## The minimum heat load of a current lead, inferred from its load and voltage

A current lead heats its cold end by conduction from the warm end and by Joule dissipation. Lengthening it reduces the conduction and increases its resistance. We derive the minimum of the combined load, and infer that minimum and the length that attains it from tests on a lead of the wrong length.

### The problem

A uniform wire of length $\ell$ = 0.50 m and cross-section $A$ = 2.5 mm² serves as a model of the copper lead of a magnet. It joins a warm anchor at $T_h$ = 300 K to a cold stage at $T_c$ = 50 K and is to carry $I_0$ = 10 A. In a test at four steady currents $I_i$, a calorimeter reads the heat $Q_{c,i}$ delivered per unit time to the cold stage, and a voltmeter reads the voltage $V_i$ across the lead. The readings are made for this exercise, so the parameters inferred from them belong to the model lead and are not properties of real copper.

| Row $i$ | $I_i$ (A) | $V_i$ (mV) | $Q_{c,i}$ (W) |
|---|---|---|---|
| 1 | 10 | 22.1 | 0.576 |
| 2 | 15 | 35.5 | 0.692 |
| 3 | 20 | 53.2 | 0.918 |
| 4 | 25 | 79.4 | 1.311 |

The readings have independent Gaussian errors of zero mean, with standard deviations $\sigma_Q$ = 5 mW and $\sigma_V$ = 0.1 mV. The end temperatures are the same in all four tests and are read once, with independent errors $\sigma_h$ = 1 K and $\sigma_c$ = 0.5 K. Currents and dimensions are taken as free of error. Errors are propagated to first order, and quoted uncertainties are standard deviations.

The model has three premises.

1. The heat flow is steady and one-dimensional. No heat crosses the side of the wire, and there are no thermoelectric terms.
2. The thermal conductivity $\kappa(T)$ and the resistivity $\rho(T)$ are positive and continuous. At every temperature reached in the wire they obey the Wiedemann–Franz law $\kappa\rho=LT$, with a constant but unknown Lorenz number $L$.
3. The conductivity $\kappa$ is assumed independent of temperature, and its value is unknown.

From the first two premises, find $L$ and the least load at the current $I_0$. Then add the third, and find $\kappa$ and the best length at the given cross-section. Give the uncertainty of each result.

### The minimum load

Let $x$ run from the cold end, $x=0$, to the warm end, $x=\ell$, and count the heat current $Q(x)$ positive toward the cold end. For a current $I>0$, Fourier's law and the energy balance read

$$
Q=\kappa A\frac{dT}{dx},\qquad \frac{dQ}{dx}=-\frac{I^2\rho}{A}. \tag{1}
$$

Write $Q_c=Q(0)$ for the cold-end load and $Q_h=Q(\ell)$ for the heat entering at the warm end. The voltage is $V=(I/A)\int_0^\ell\rho\,dx$, so the second equation integrates to

$$
Q_c-Q_h=IV. \tag{2}
$$

The Wiedemann–Franz law supplies a second relation, because

$$
\frac{d}{dx}\left(Q^2+I^2LT^2\right)=\frac{2I^2Q}{A}\left(\frac{LT}{\kappa}-\rho\right)=0 .
$$

Equating the values of this constant at the two ends gives

$$
Q_c^2-Q_h^2=I^2V_*^2,\qquad V_*\equiv\sqrt{LD},\qquad D\equiv T_h^2-T_c^2 . \tag{3}
$$

Division of (3) by (2) yields $Q_c+Q_h=IV_*^2/V$. Adding (2) eliminates $Q_h$:

$$
Q_c=\frac I2\left(V+\frac{V_*^2}{V}\right)=IV_*+\frac{I\,(V-V_*)^2}{2V}. \tag{4}
$$

The last term is non-negative and vanishes at $V=V_*$. The least load is therefore

$$
\boxed{\,Q_{\min}=IV_*=I\sqrt{L\left(T_h^2-T_c^2\right)}\,} \tag{5}
$$

By (2), $Q_h=0$ at this point: no heat enters at the warm end, and the load equals the Joule power.

It remains to show that some geometry attains the bound. With $Q_h=0$ the constant of the motion gives $Q=I\sqrt{L(T_h^2-T^2)}$, and integrating $dx=\kappa A\,dT/Q$ gives

$$
\left(\frac{I\ell}{A}\right)_{\rm opt}=\int_{T_c}^{T_h}\frac{\kappa(T)\,dT}{\sqrt{L\,(T_h^2-T^2)}} . \tag{6}
$$

The inverse-square-root singularity at $T_h$ is integrable, so a finite optimum exists for every $\rho(T)$ allowed by premise 2. The resistivity fixes the best ratio $\ell/A$ through $\kappa=LT/\rho$, and it drops out of the minimum load.

### Inferring the minimum load and the Lorenz number

Equation (4) contains neither the dimensions nor the resistivity. Solving it for $V_*^2$ turns each row of data into an estimate

$$
y_i=V_i\left(\frac{2Q_{c,i}}{I_i}-V_i\right) \tag{7}
$$

of that quantity. Differentiating, and using $Q_{h,i}=Q_{c,i}-I_iV_i$, we find its error and its variance:

$$
\delta y_i=\frac{2}{I_i}\left(V_i\,\delta Q_{c,i}+Q_{h,i}\,\delta V_i\right),\qquad
\sigma_i^2=\frac{4}{I_i^2}\left(V_i^2\sigma_Q^2+Q_{h,i}^2\sigma_V^2\right). \tag{8}
$$

The voltage error is multiplied by the warm-end heat current, so it drops out at first order for a lead operated at its optimum.

The four estimates are independent. Their linear unbiased combination of least variance is the weighted mean

$$
\bar y=\sum_i w_iy_i,\qquad w_i=\frac{\sigma_y^2}{\sigma_i^2},\qquad \frac1{\sigma_y^2}=\sum_i\frac1{\sigma_i^2}, \tag{9}
$$

whose standard deviation is $\sigma_y$. The weights depend on the data, but they sum to one, so their errors multiply the differences $y_i-\bar y$ and contribute at second order.

| Row $i$ | $Q_{h,i}$ (W) | $y_i$ (mV²) | $\sigma_i$ (mV²) | $w_i$ |
|---|---|---|---|---|
| 1 | 0.355 | 2058 | 23 | 0.309 |
| 2 | 0.160 | 2015 | 24 | 0.295 |
| 3 | -0.146 | 2054 | 27 | 0.235 |
| 4 | -0.674 | 2023 | 32 | 0.161 |

The warm-end current is positive in the first two rows. It is negative in the last two, where part of the Joule heat leaves through the warm anchor.

The mean is $\bar y$ = 2039 ± 13 mV². The scatter about it, $\chi^2=\sum_i(y_i-\bar y)^2/\sigma_i^2$ = 2.2, lies below the expectation value of 3 for three degrees of freedom, so the readings are consistent with one value of $V_*$. We estimate $V_*$ by $\sqrt{\bar y}$ = 45.15 mV, with relative uncertainty $u=\sigma_y/(2\bar y)$ = 0.32 %.

At the working current, (5) gives

$Q_{\min}$ = **0.4515 ± 0.0014 W**.

The load read at that current, in row 1, is higher by 28 %. No thermometer reading has entered $Q_{\min}$, which refers to the actual end temperatures of the test.

The thermometers do enter the Lorenz number $L=\bar y/D$:

$$
\frac{\delta L}{L}=\frac{\delta\bar y}{\bar y}-\frac{2\,(T_h\,\delta T_h-T_c\,\delta T_c)}{D},\qquad
\left(\frac{\sigma_L}{L}\right)^2=4u^2+\frac{4\,(T_h^2\sigma_h^2+T_c^2\sigma_c^2)}{D^2}. \tag{10}
$$

The result is $L$ = 2.33 × 10⁻⁸ V²/K². The load and voltage readings contribute a relative uncertainty of 0.63 % and the thermometers 0.69 %, which combine in quadrature to 0.94 %.

### The effect of a calorimeter offset

The Sommerfeld value of the Lorenz number is $L_0=(\pi^2/3)(k_B/e)^2$ = 2.44 × 10⁻⁸ V²/K², where $k_B$ is Boltzmann's constant and $e$ the elementary charge. A lead with $L=L_0$ would have $Q_{\min}$ = 0.462 W. The inferred $L$ lies below $L_0$ by 5.2 standard deviations.

That comparison rests on the premise that the calorimeter errors have zero mean. If a common amount $b$ is added to all four loads, (7) and (9) give, at fixed weights,

$$
\delta\bar y=2b\sum_i\frac{w_iV_i}{I_i}. \tag{11}
$$

The choice $b$ = 20 mW moves the inferred Lorenz number to $L_0$. With the same $\sigma_i$, the shifted data have $\chi^2$ = 2.3, again below 3. The scatter of the $y_i$ thus fails to distinguish the lower Lorenz number from a calorimeter that reads low by this amount. We keep the premise of zero offset in what follows.

### Inferring the conductivity and the best length

Now add premise 3, so that $\rho=LT/\kappa$ is proportional to temperature. Define the thermal conductance $G=\kappa A/\ell$ and the coordinate $\xi=x/\ell$. Equations (1) combine into

$$
\frac{d^2T}{d\xi^2}+\theta^2T=0,\qquad \theta=\frac{I\sqrt L}{G}.
$$

For $0<\theta<\pi$ the solution with the given end temperatures is positive throughout the wire:

$$
T(\xi)=\frac{T_c\sin[\theta(1-\xi)]+T_h\sin(\theta\xi)}{\sin\theta}.
$$

The voltage follows by integration:

$$
V=\sqrt L\,\theta\int_0^1T\,d\xi=\sqrt L\,(T_h+T_c)\tan\frac\theta2=\frac{V_*}{t}\tan\frac\theta2,\qquad
t\equiv\sqrt{\frac{T_h-T_c}{T_h+T_c}} . \tag{12}
$$

The optimum $V=V_*$ lies at $\tan(\theta_*/2)=t$, that is, at $\theta_*=\arccos(T_c/T_h)$ = 1.403. The integral (6) with constant $\kappa$ gives the same value.

Since (12) increases monotonically with $\theta$, each voltage has a unique inverse. At fixed cross-section $\theta$ is proportional to $I\ell$, so each row also gives the best length $\ell_*$ for the current $I_0$:

$$
\theta_i=2\arctan\frac{tV_i}{V_*},\qquad G_i=\frac{I_i\sqrt L}{\theta_i},\qquad \ell_*=\ell\,\frac{I_i}{I_0}\,\frac{\theta_*}{\theta_i}. \tag{13}
$$

The table includes the factor $s_i=\sin\theta_i/\theta_i$, which governs the errors.

| Row $i$ | $\theta_i$ | $s_i$ | $G_i$ (mW/K) |
|---|---|---|---|
| 1 | 0.784 | 0.901 | 1.946 |
| 2 | 1.173 | 0.786 | 1.952 |
| 3 | 1.567 | 0.638 | 1.949 |
| 4 | 1.957 | 0.473 | 1.950 |

### Errors of the conductivity and the length

For $\theta=2\arctan z$ one has $\delta\theta=\sin\theta\;\delta\ln z$. With $s_*=\sin\theta_*/\theta_*$ = 0.703, this gives

$$
\delta\ln\theta_i=s_i\,(\delta\ln V_i-\delta\ln V_*+\delta\ln t),\qquad \delta\ln\theta_*=s_*\,\delta\ln t,
$$

where $\delta\ln t=(T_c\,\delta T_h-T_h\,\delta T_c)/D$. Inserting these relations and (10) into (13), we obtain

$$
\delta\ln\ell_*=s_i\,(\delta\ln V_*-\delta\ln V_i)+(s_*-s_i)\,\frac{T_c\,\delta T_h-T_h\,\delta T_c}{D}, \tag{14}
$$

$$
\delta\ln G_i=(1+s_i)\,\delta\ln V_*-s_i\,\delta\ln V_i-\frac{(T_h+s_iT_c)\,\delta T_h-(T_c+s_iT_h)\,\delta T_c}{D}. \tag{15}
$$

The thermometer term of (14) vanishes for a test made at the optimum. We therefore take the results from row 3, whose $s_i$ is closest to $s_*$, and use the other rows to check premise 3.

At fixed $V_*$ and end temperatures, (15) shows that the two voltage readings give $\ln(G_i/G_3)$ the standard deviation $\sigma_V(s_i^2/V_i^2+s_3^2/V_3^2)^{1/2}$. In this unit, rows 1, 2 and 4 depart from row 3 by -0.35, 0.66 and 0.46. All three departures are smaller than one in magnitude, so the readings are consistent with a constant $\kappa$.

The errors of $V_*$ and $V_3$ are correlated, because $V_3$ enters $\bar y$. From (8) and (9), the covariance of their logarithms is

$$
C=\frac{w_3\,Q_{h,3}\,\sigma_V^2}{I_3V_3\,\bar y}.
$$

Write $s=s_3$ and $v=\sigma_V/V_3$. Squaring (14) and (15) and averaging over the errors gives

$$
\left(\frac{\sigma_\ell}{\ell_*}\right)^2=s^2(u^2+v^2-2C)+(s_*-s)^2\,\frac{T_c^2\sigma_h^2+T_h^2\sigma_c^2}{D^2},
$$

$$
\left(\frac{\sigma_G}{G}\right)^2=(1+s)^2u^2+s^2v^2-2s(1+s)\,C+\frac{(T_h+sT_c)^2\sigma_h^2+(T_c+sT_h)^2\sigma_c^2}{D^2}.
$$

The conductivity $\kappa=G_3\ell/A$ has the same relative uncertainty as $G$. The results for the model lead are

$\kappa$ = **390 ± 3 W/(m K)** and $\ell_*$ = **0.896 ± 0.002 m**.

The length, with a relative uncertainty of 0.24 %, is better determined than the conductivity, with 0.67 %. The reason is that $\ell_*=\kappa A\theta_*/(I_0\sqrt L)$ contains the ratio $\kappa/\sqrt L$, in which the errors shared by $\kappa$ and $L$ partly cancel.

### The cost of a wrong length

Suppose the lead is cut to $\ell_*(1+\varepsilon)$, so that $\theta=\theta_*(1+\varepsilon)$ at the working current. By (12), the ratio $r=V/V_*$ equals $\tan(\theta/2)/t$, whence $\ln r=\varepsilon/s_*+O(\varepsilon^2)$. Equation (4) then gives

$$
\frac{Q_c}{Q_{\min}}=\frac12\left(r+\frac1r\right)=\cosh(\ln r)=1+\frac{\varepsilon^2}{2s_*^2}+O(\varepsilon^3). \tag{16}
$$

From the unexpanded form, a lead that is 10 % too long raises the load by 1.0 %, and one too short by the same fraction raises it by 1.0 %. For a lead cut to the inferred length, the mean of $\varepsilon^2$ is $(\sigma_\ell/\ell_*)^2$, and the expected fractional excess is 5.7 × 10⁻⁶. This is less than a hundredth of the relative uncertainty $u$ of $Q_{\min}$. The load predicted for a model lead of length 0.896 m carrying 10 A is therefore 0.4515 W, with the uncertainty of 0.0014 W that follows from the load and voltage readings.

The cold-end load $Q_c$ at $I_0$ = 10 A is plotted against the length of the lead, from (16) in full and to second order, with the inferred $\kappa$ and $L$ and with the cross-section and end temperatures of the test. Since $Q_c/I$ depends on current and length only through $I\ell$, each reading appears as a load $Q_{c,i}I_0/I_i$ at the length $\ell I_i/I_0$. The four points lie on both sides of the shallow minimum at $\ell_*$ = 0.896 m; the parabola describes its neighborhood well but underestimates the load of a much shorter lead.

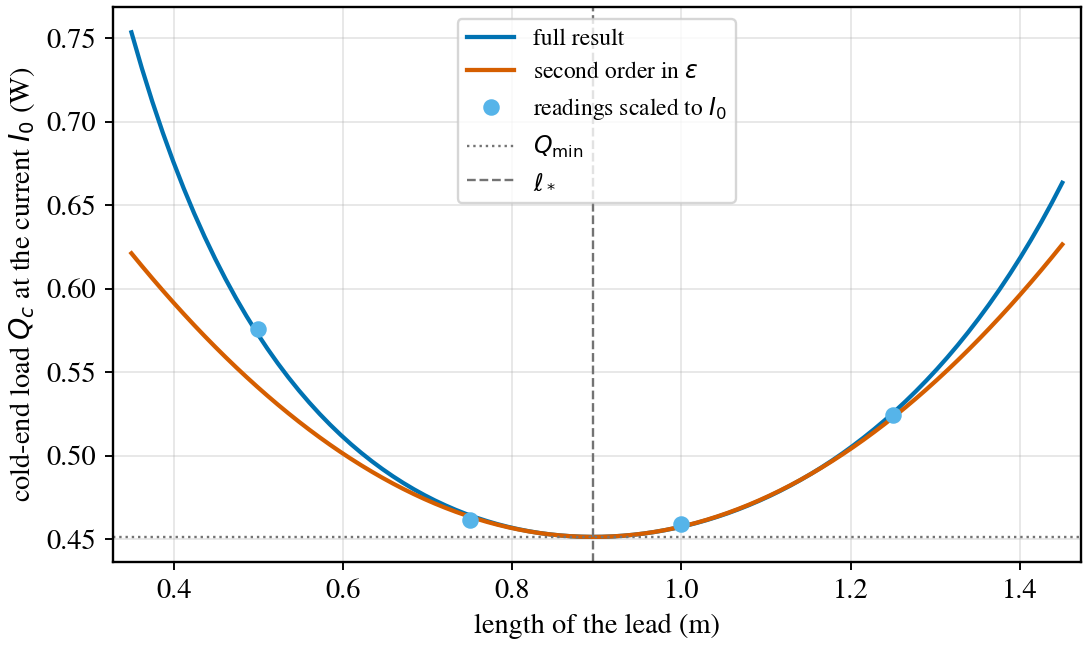

